\section*{Inferring true mobility and trap density in a diamond inversion channel}

\subsection*{Problem}

A model p-channel diamond transistor has an n-type body tied to its source. At one gate bias in inversion, the readings below are taken. They were made for this exercise and rounded as data are. Find the true hole mobility $\mu$ and the interface-trap density $D_{\mathrm{it}}$, with their standard uncertainties.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Uncertainty \\ \hline
Insulator capacitance $C_{\mathrm{ox}}$ (nF\,cm$^{-2}$) & 200 & 1 \\
Slow gate capacitance $C_L$ (nF\,cm$^{-2}$) & 89.2 & 0.1 \\
Fast gate capacitance $C_H$ (nF\,cm$^{-2}$) & 84.1 & 0.1 \\
Slow gate-to-body capacitance $C_B$ (nF\,cm$^{-2}$) & 13.8 & 0.1 \\
Slow transconductance $g_m$ (nA/V) & 1.99 & 0.01
\end{tabular}
\end{center}

The width-to-length ratio is $W/L=$ 10 and the source-to-drain voltage is $V_{SD}=$ 0.1 mV, both taken without error. During the capacitance readings, source and drain are at the same potential.

\subsection*{Model}

Let $V$ be the source-to-gate voltage and $\psi$ the upward band bending at the surface, in volts, both positive. The charges per area of mobile holes, traps and depleted donors are $Q_h$, $Q_{\mathrm{it}}$ and $Q_d$. Each is a function of $\psi$ in slow operation. With a constant $V_0$ for the work-function difference and fixed charge, charge balance reads
\begin{equation}
C_{\mathrm{ox}}(V-V_0-\psi)=Q_h+Q_{\mathrm{it}}+Q_d .
\end{equation}
Define $C_h=dQ_h/d\psi$, and likewise $C_{\mathrm{it}}$ and $C_d$. Differentiating gives
\begin{equation}
\frac{d\psi}{dV}=\frac{C_{\mathrm{ox}}}{S},\qquad S=C_{\mathrm{ox}}+C_h+C_{\mathrm{it}}+C_d .
\end{equation}
Let $V_{SD}$ be small enough for a uniform channel, let it fall entirely along the channel, and let $\mu$ be independent of hole density. The current magnitude is then $(W/L)\mu Q_hV_{SD}$, so
\begin{equation}
\mu_{\mathrm{FE}}\equiv\frac{L\,g_m}{W C_{\mathrm{ox}}V_{SD}}
=\frac{\mu}{C_{\mathrm{ox}}}\frac{dQ_h}{dV}
=\mu\frac{C_h}{S}.
\end{equation}

For a trap density that is flat over the thermal width of the Fermi function, $C_{\mathrm{it}}=q^2D_{\mathrm{it}}$, with $q$ the elementary charge and $D_{\mathrm{it}}$ counted per area and energy.

In the slow readings, traps exchange holes with the valence band, which source and drain supply. The body current therefore carries the change of $Q_d$ alone. In the fast reading, trap occupation is frozen, while holes and depletion charge still follow. Hence
\begin{equation}
C_L=C_{\mathrm{ox}}\left(1-\frac{C_{\mathrm{ox}}}{S}\right),\quad
C_H=C_{\mathrm{ox}}\left(1-\frac{C_{\mathrm{ox}}}{S-C_{\mathrm{it}}}\right),\quad
C_B=\frac{C_{\mathrm{ox}}C_d}{S}.
\end{equation}

\subsection*{Inversion of the data}

Write $A=C_{\mathrm{ox}}-C_L$ and $B=C_{\mathrm{ox}}-C_H$. The first two relations give $S=C_{\mathrm{ox}}^2/A$ and $S-C_{\mathrm{it}}=C_{\mathrm{ox}}^2/B$. Subtracting them yields
\begin{equation}
C_{\mathrm{it}}=\frac{C_{\mathrm{ox}}^2(C_L-C_H)}{AB}.
\end{equation}
The hole response $K=dQ_h/dV=C_{\mathrm{ox}}C_h/S$ follows from $C_h=(S-C_{\mathrm{it}})-C_{\mathrm{ox}}-C_d$:
\begin{equation}
K=\frac{A\,C_H}{B}-C_B,\qquad
\mu=\frac{L\,g_m}{W V_{SD}K}.
\end{equation}

The data give $C_{\mathrm{it}}=$ 15.9 nF\,cm$^{-2}$ and $K=$ 66.6 nF\,cm$^{-2}$. The trap density is 9.92 × 10¹⁰ cm$^{-2}$\,eV$^{-1}$ and the true mobility is 29.9 cm$^2$\,V$^{-1}$\,s$^{-1}$. The field-effect value is 9.95 cm$^2$\,V$^{-1}$\,s$^{-1}$.

\subsection*{How data errors carry through}

Treat the errors as independent and keep first order. Differentiating $C_{\mathrm{it}}$ gives
\begin{equation}
\delta C_{\mathrm{it}}=\frac{C_{\mathrm{ox}}^2}{A^2}\delta C_L
-\frac{C_{\mathrm{ox}}^2}{B^2}\delta C_H
+\left(\frac{C_H^2}{B^2}-\frac{C_L^2}{A^2}\right)\delta C_{\mathrm{ox}} .
\end{equation}
For the mobility, $\delta\mu/\mu=\delta g_m/g_m-\delta K/K$, where
\begin{equation}
\delta K=-\frac{C_H}{B}\delta C_L+\frac{C_{\mathrm{ox}}A}{B^2}\delta C_H
-\delta C_B+\frac{C_H(C_L-C_H)}{B^2}\delta C_{\mathrm{ox}} .
\end{equation}
Replace each error by its standard uncertainty, square the terms separately and add them. The resulting standard uncertainties are 2.9 × 10⁹ cm$^{-2}$\,eV$^{-1}$ for $D_{\mathrm{it}}$ and 0.2 cm$^2$\,V$^{-1}$\,s$^{-1}$ for $\mu$. In relative terms they are 2.9\% and 0.59\%.

The trap density has the larger relative uncertainty. An error in $C_L$ alone changes it by the fraction
\begin{equation}
\frac{\delta C_{\mathrm{it}}}{C_{\mathrm{it}}}=\frac{B}{A}\,\frac{\delta C_L}{C_L-C_H},
\end{equation}
so the small difference between the slow and fast readings magnifies the error.

\subsection*{What suppresses the measured mobility}

The ratio of field-effect to true mobility splits into two factors:
\begin{equation}
\frac{\mu_{\mathrm{FE}}}{\mu}=\frac{A}{B}\;\frac{C_h}{C_{\mathrm{ox}}+C_h+C_d}.
\end{equation}
The first factor, 0.956, is the trap suppression at fixed band bending. The second, 0.348, remains when $C_{\mathrm{it}}=0$. At this bias the second factor is the smaller one: the finite hole capacitance, set against $C_{\mathrm{ox}}+C_d$, lowers the extracted mobility more than the traps do.

The plot below shows $\mu_{\mathrm{FE}}/\mu=C_h/S$ as $C_h$ is varied, with $C_{\mathrm{ox}}=$ 200 nF\,cm$^{-2}$ and $C_d=$ 24.9 nF\,cm$^{-2}$ held fixed, for no traps, for the inferred $C_{\mathrm{it}}$ and for ten times that value. At the marked $C_h$ even the trap-free curve lies far below 1, and the inferred traps lower it only slightly. All three curves approach 1 when $C_h$ is large compared with the other capacitances.

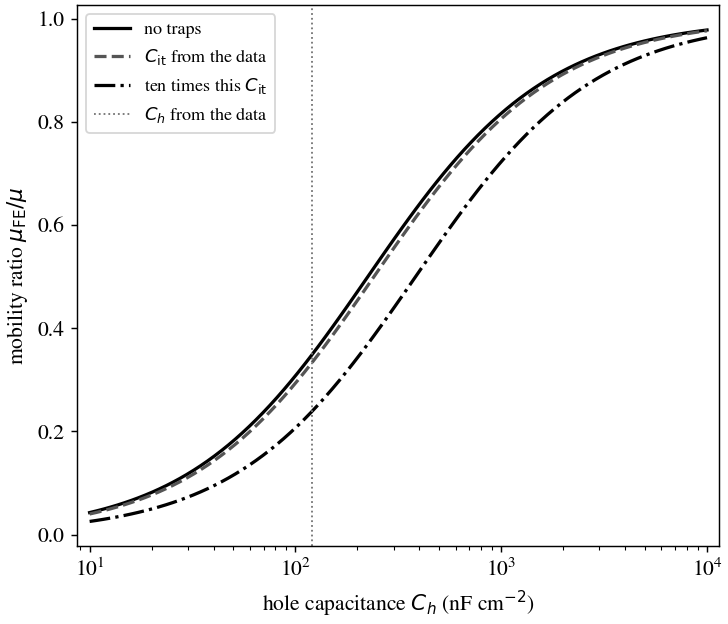

